# Total-energy gap and generalised Kohn–Sham gap of an extended solid

## Statement

A periodic supercell of $M$ primitive cells holds $N$ electrons when neutral, and $N/M$ is fixed. Let

$$I=E(N-1)-E(N),\qquad A=E(N)-E(N+1),$$
$$E_g=I-A=E(N+1)+E(N-1)-2E(N),$$

and let $\varepsilon_g=\varepsilon_c-\varepsilon_v$ be the gap between the lowest empty and the highest occupied eigenvalue of the neutral cell.

**Theorem.** Under premises P1–P4 below,

$$-\frac{K}{M}-2K\delta_M\;\le\;E_g-\varepsilon_g\;\le\;\frac{K}{M},\qquad \delta_M\to0, \tag{1}$$

with $K$ independent of $M$. Hence $E_g-\varepsilon_g\to0$ as $M\to\infty$.

**Corollary 1 (discontinuity).** If the functional has in addition a potential that jumps by a constant $\Delta_{xc}$ when the electron number passes $N$, then $E_g-\varepsilon_g\to\Delta_{xc}$.

**Corollary 2 (defect levels).** A defect level tied to the conduction-band edge at a fixed distance has, measured from the valence-band edge, the full error of $\varepsilon_g$.

## Premises and conventions

The nuclei are fixed. The orthonormal basis has a finite, $M$-independent number of functions per cell, written $i=(\mathbf R,\alpha)$, where $\alpha$ includes spin. $\|X\|$ is the largest absolute eigenvalue of a Hermitian matrix $X$, and $\|X\|_1$ is the sum of the absolute eigenvalues. Eigenvalues $\lambda_1\le\lambda_2\le\dots$ are counted with their degeneracy.

- **P1, band states.** The density matrices $\gamma$ commute with the lattice translations and have eigenvalues between 0 and 1. They form the convex set $\mathcal D_M$. A uniform background compensates any net charge, and the average electrostatic potential is zero for every electron number.
- **P2, generalised Kohn–Sham energy.** $E[\gamma]$ has a Hermitian, translation-invariant potential operator $h[\gamma]$, here including the kinetic energy, defined by $\frac{d}{ds}E[\gamma+sX]=\mathrm{tr}(h[\gamma+sX]\,X)$. $E(n)$ is the minimum of $E[\gamma]$ over the projectors of rank $n$ in $\mathcal D_M$. The minimiser $\gamma_n$ projects on the $n$ lowest eigenvectors of $h_n=h[\gamma_n]$.
- **P3, continuity.** For all $\gamma,\gamma'$ in $\mathcal D_M$,
$$\|h[\gamma']-h[\gamma]\|\le\frac{K}{M}\,\|\gamma'-\gamma\|_1 .$$
- **P4, convergence per cell.** The larger of the two numbers $\|\gamma_{N\pm1}-\gamma_N\|_1/M$, called $\delta_M$, tends to zero.

The band edges are $\varepsilon_v=\lambda_N(h_N)$ and $\varepsilon_c=\lambda_{N+1}(h_N)$.

### Functionals that satisfy P3

Let $\delta\gamma=\gamma'-\gamma$. Translation invariance makes the $M$ translated copies of a matrix element equal. Therefore $M|\delta\gamma_{ij}|=|\mathrm{tr}(\delta\gamma\,T)|$ with $T=\sum_{\mathbf R}|j+\mathbf R\rangle\langle i+\mathbf R|$. The largest singular value of $T$ is 1, so

$$|\delta\gamma_{ij}|\le\|\delta\gamma\|_1/M. \tag{2}$$

Likewise the absolute diagonal elements of $\delta\gamma$ sum to at most $\|\delta\gamma\|_1$, so the populations $n_\beta$ of one cell obey $\sum_\beta|\delta n_\beta|\le\|\delta\gamma\|_1/M$.

*Density-dependent part.* Let the potential be diagonal, with entries $v_\alpha$ that obey $|\delta v_\alpha|\le L\sum_\beta|\delta n_\beta|$. Its norm changes by at most $L\|\delta\gamma\|_1/M$.

*Nonlocal exchange part.* Let the energy be $-\tfrac12\sum_{ij}w_{ij}|\gamma_{ij}|^2$ with real, symmetric, translation-invariant $w_{ij}$. The operator has the elements $-w_{ij}\gamma_{ij}$. The norm of a Hermitian matrix is at most its largest absolute row sum. If $\sum_j|w_{ij}|\le W$ with $W$ independent of $M$, equation (2) bounds the change by $W\|\delta\gamma\|_1/M$.

A functional with both parts and a fixed one-electron term thus satisfies P3 with $K=L+W$.

## Proof of the theorem

### Step 1: one carrier with frozen orbitals

Let $P$ project on a normalised Bloch state, so $\|P\|_1=1$. Let $\gamma$ and $\gamma+P$ be projectors in $\mathcal D_M$. The segment $\gamma+sP$, $0\le s\le1$, lies in $\mathcal D_M$. If the state is an eigenvector of $h[\gamma]$ with eigenvalue $\lambda$, P2 gives

$$\frac{d}{ds}E[\gamma+sP]=\lambda+\mathrm{tr}\big((h[\gamma+sP]-h[\gamma])P\big).$$

By P3 the last term is at most $Ks/M$ in absolute value. The slope therefore changes by at most $K/M$ over the whole addition, which is the vanishing curvature of a band carrier. Integration over $s$ gives

$$\big|E[\gamma+P]-E[\gamma]-\lambda\big|\le\frac{K}{2M}. \tag{3}$$

For removal from an occupied eigenstate of $h[\gamma]$, the same argument on $\gamma-sP$ gives

$$\big|E[\gamma-P]-E[\gamma]+\lambda\big|\le\frac{K}{2M}. \tag{4}$$

### Step 2: upper bound

Because $h_N$ and $\gamma_N$ commute with the translations, the eigenvectors at both band edges can be chosen as Bloch states. Let $P_c$ and $P_v$ be their projectors. Then $\gamma_N+P_c$ and $\gamma_N-P_v$ are trial projectors of rank $N+1$ and $N-1$. The minimum property with (3) and (4) yields

$$E(N+1)\le E(N)+\varepsilon_c+\frac{K}{2M},\qquad E(N-1)\le E(N)-\varepsilon_v+\frac{K}{2M}.$$

Their sum is the upper bound in (1). Orbital relaxation is covered, since it can only lower the left-hand sides.

### Step 3: lower bound

Now the relaxed charged states supply trial projectors for the neutral cell. Remove from $\gamma_{N+1}$ its highest occupied eigenstate, with eigenvalue $\lambda_{N+1}(h_{N+1})$. By (4),

$$E(N)\le E(N+1)-\lambda_{N+1}(h_{N+1})+\frac{K}{2M}.$$

Add to $\gamma_{N-1}$ its lowest empty eigenstate, with eigenvalue $\lambda_N(h_{N-1})$. By (3),

$$E(N)\le E(N-1)+\lambda_N(h_{N-1})+\frac{K}{2M}.$$

Adding the two inequalities and rearranging gives

$$E_g\ge\lambda_{N+1}(h_{N+1})-\lambda_N(h_{N-1})-\frac{K}{M}. \tag{5}$$

Weyl's inequality for Hermitian matrices states $|\lambda_n(A)-\lambda_n(B)|\le\|A-B\|$. With P3 and P4,

$$\lambda_{N+1}(h_{N+1})\ge\varepsilon_c-K\delta_M,\qquad \lambda_N(h_{N-1})\le\varepsilon_v+K\delta_M .$$

Insertion in (5) gives the lower bound in (1). Both bounds tend to zero, which proves the theorem.

## Proof of the corollaries

**Corollary 1.** Let $E$ satisfy P1–P4 and add the term $J[\gamma]=\Delta_{xc}\max(\mathrm{tr}\,\gamma-N,\,0)$ with $\Delta_{xc}>0$. At a fixed electron number $J$ is a constant, so no minimiser changes. $E(N+1)$ rises by $\Delta_{xc}$, while $E(N)$ and $E(N-1)$ stay. With the potential at $N$ taken as the limit from below, $\varepsilon_g$ also stays. Hence $E_g-\varepsilon_g\to\Delta_{xc}$.

The added term violates P3: the operators at $\gamma_N$ and $\gamma_N+sP_c$ differ by a norm that tends to $\Delta_{xc}$ as $s\to0$, although $\|sP_c\|_1=s$ tends to zero.

**Corollary 2.** Let a supercell with one defect hold $n$ or $n+1$ electrons, with energies $E_D$ and the same energy zero as the host. Replace $\mathcal D_M$ by a set of defect-cell density matrices that contains the segments used in Steps 2 and 3, and let P2–P4 hold there. The two inequalities for the added electron then give $E_D(n+1)-E_D(n)-\lambda_{n+1}(h_n)\to0$. Let this eigenvalue lie at $\varepsilon_c-b$ with fixed $b$. The transition level above the valence-band edge is

$$\tau=E_D(n+1)-E_D(n)-\varepsilon_v\;\to\;\varepsilon_g-b .$$

If the reference level is $G-b$, with $G$ the reference gap and the same $b$, the level error is $\varepsilon_g-G$. This is the full gap error.

## Illustration: model supercells of MgO

### Model

Each primitive cell has one oxygen-like orbital $a$ and one magnesium-like orbital $b$, both with two spin states, and two electrons, so $N=2M$. The supercell has $m\times m\times m$ cells, $M=m^3$. Its wave vectors have the phases $\theta_i=2\pi l_i/m$ along the three primitive vectors, with $l_i=0,\dots,m-1$. The one-electron part is, for each spin,

$$H^0_{\mathbf k}=\begin{pmatrix}-\Delta/2&t s_{\mathbf k}\\ t s_{\mathbf k}&\Delta/2\end{pmatrix},\qquad s_{\mathbf k}=3-\cos\theta_1-\cos\theta_2-\cos\theta_3 .$$

With $z$ the population of $a$ minus that of $b$ per cell, the functional is

$$E[\gamma]=\mathrm{tr}(H^0\gamma)+\tfrac14MUz^2 .$$

The assumed parameters are $\Delta=$ 11 eV, $U=$ 3 eV and $t=$ 0.5 eV. They satisfy $\Delta>2U$.

### Self-consistent solution

The derivative of the last term adds $+Uz/2$ on $a$ and $-Uz/2$ on $b$. The model thus belongs to the density-dependent class above, with $K=U/2$. With $D=\Delta-Uz$, the eigenvalues of $h$ are $\pm R_{\mathbf k}$, where

$$R_{\mathbf k}=\sqrt{D^2/4+t^2s_{\mathbf k}^2}.$$

Since $|z|\le2$, $D$ is positive. The band edges lie at $\Gamma$, where $s_{\mathbf k}=0$, and $\varepsilon_g=D_0$, the neutral value of $D$.

A lower-band electron contributes $D/(2R_{\mathbf k})$ to $Mz$. At $\Gamma$ the lower state is pure $a$ and the upper state pure $b$. Adding an electron to the upper state or removing one from the lower state therefore changes the sum of contributions by $-1$ in both cases. For a fraction $x$ of a carrier, $Mz=\sum_{\mathbf k}D/R_{\mathbf k}-x$, or

$$x=\sum_{\mathbf k}\frac{D}{R_{\mathbf k}}-\frac{M(\Delta-D)}{U}. \tag{6}$$

The right-hand side has the derivative

$$\frac{dx}{dD}=\frac MU(1+U\chi),\qquad \chi=\frac1M\sum_{\mathbf k}\frac{t^2s_{\mathbf k}^2}{R_{\mathbf k}^3}\ge0 .$$

It is at most 0 at $D=\Delta-2U$ and at least 2 at $D=\Delta$. Equation (6) thus has one root $D(x)$ in this interval for each $0\le x\le1$. Write $D_1=D(1)$.

These solutions are minima: for $U>0$ the functional is convex in $\gamma$, so $E[\gamma']\ge E[\gamma]+\mathrm{tr}(h[\gamma](\gamma'-\gamma))$, and filling the lowest eigenstates makes the last term non-negative at fixed electron number.

### P4 in the model

From $dD/dx\le U/M$ follows $0<D_1-D_0\le U/M$. In each $\mathbf k$ block the lower state is set by the angle $\arctan(2ts_{\mathbf k}/D)$. The derivative of this angle with respect to $D$ is at most $1/(2D)$ in absolute value. The trace norm of the change of a lower-state projector is at most the change of the angle. Summing over $2M$ lower states and adding the carrier gives

$$\|\gamma_{N\pm1}-\gamma_N\|_1\le1+\frac{U}{D_0}\le1+\frac{U}{\Delta-2U}.$$

This bound does not depend on $M$, so P4 holds.

### Energies

The sum of occupied eigenvalues counts the interaction as $\tfrac12MUz^2$ instead of $\tfrac14MUz^2$. Hence the energy is

$$\Phi(D,x)=-2\sum_{\mathbf k}R_{\mathbf k}+\frac{xD}{2}-\frac{M(\Delta-D)^2}{4U}, \tag{7}$$

with $E(N)=\Phi(D_0,0)$ and $E(N+1)=E(N-1)=\Phi(D_1,1)$. Equation (6) is the condition $\partial\Phi/\partial D=0$. Along the solutions the total derivative is therefore $d\Phi/dx=D(x)/2$, and

$$E_g=2\,[\Phi(D_1,1)-\Phi(D_0,0)]=\int_0^1D(x)\,dx .$$

Because $0<dD/dx\le U/M$,

$$0<E_g-\varepsilon_g\le\frac{U}{2M}. \tag{8}$$

For the leading term, $\chi$ has a bounded derivative on $D\ge\Delta-2U$, so $d^2D/dx^2=O(M^{-2})$. With $\chi_0=\chi(D_0)$,

$$E_g-\varepsilon_g=\frac{U}{2M(1+U\chi_0)}+O(M^{-2}). \tag{9}$$

### Numbers

The sums over $\mathbf k$ reduce to sums over $j$ with these multiplicities:

| $m$ | $s_{\mathbf k}$ | number of $\mathbf k$ | range of $j$ |
|---|---|---|---|
| 2 | $2j$ | $\binom3j$ | 0 to 3 |
| 3 | $3j/2$ | $2^j\binom3j$ | 0 to 3 |
| 4 | $j$ | $\binom6j$ | 0 to 6 |

Solving (6) for $x=0$ and $x=1$ and inserting the roots in (7) gives the next table. The reference gap is $G=$ 7.83 eV for MgO (compiled value, Miglio 2020). All energies are in eV.

| $M$ | $\varepsilon_g$ | $E_g$ | $E_g-\varepsilon_g$ | bound $U/(2M)$ | $G-E_g$ |
|---|---|---|---|---|---|
| 8 | 5.757 | 5.916 | 0.1583 | 0.1875 | 1.914 |
| 27 | 5.728 | 5.774 | 0.0465 | 0.0556 | 2.056 |
| 64 | 5.723 | 5.743 | 0.0196 | 0.0234 | 2.087 |

For $M=$ 64 the leading term in (9) is 0.0196 eV. By (8), the two gaps of the model agree within 1 meV once $M\ge$ 1500.

The difference between total-energy gap and eigenvalue gap shrinks with the supercell, while the distance to the reference gap remains. At $M=$ 64 the eigenvalue gap falls short of $G$ by 2.107 eV, and the total-energy gap by 2.087 eV. These shortfalls belong to the model with its assumed parameters. By Corollary 2, a level tied to the model's conduction-band edge inherits the eigenvalue-gap shortfall in the limit of large $M$, with $\varepsilon_g$ taken at that limit.

The difference $E_g-\varepsilon_g$ falls with the supercell size just below the bound $U/(2M)$, while the shortfall $G-E_g$ does not fall but rises slightly, from 1.91 to 2.09 eV. Both are plotted on logarithmic axes against the number of primitive cells $M$, for $\Delta=$ 11 eV, $U=$ 3 eV and $t=$ 0.5 eV.

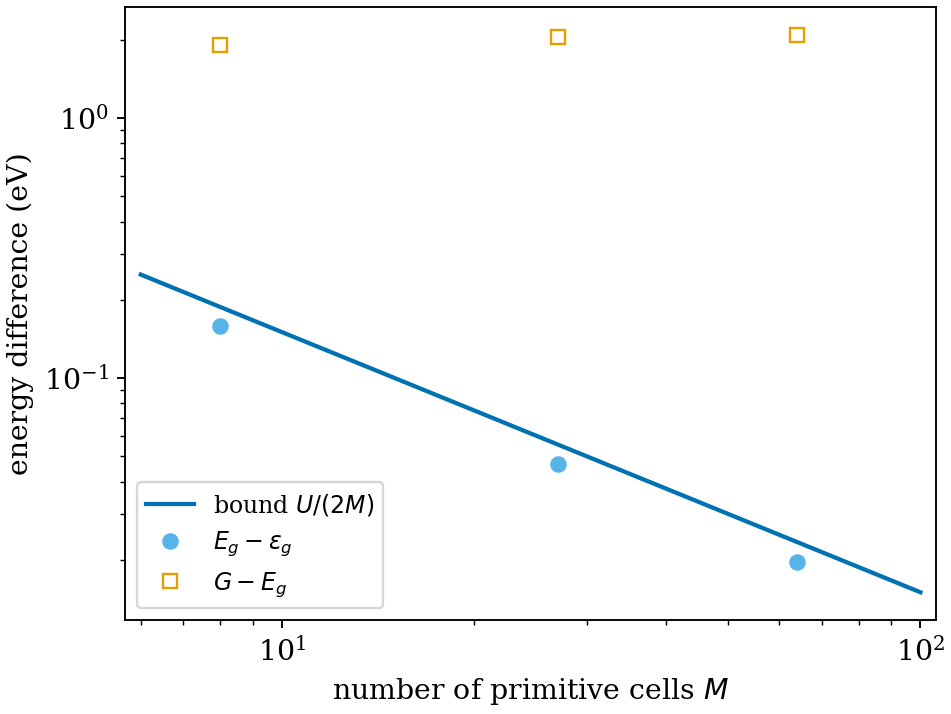

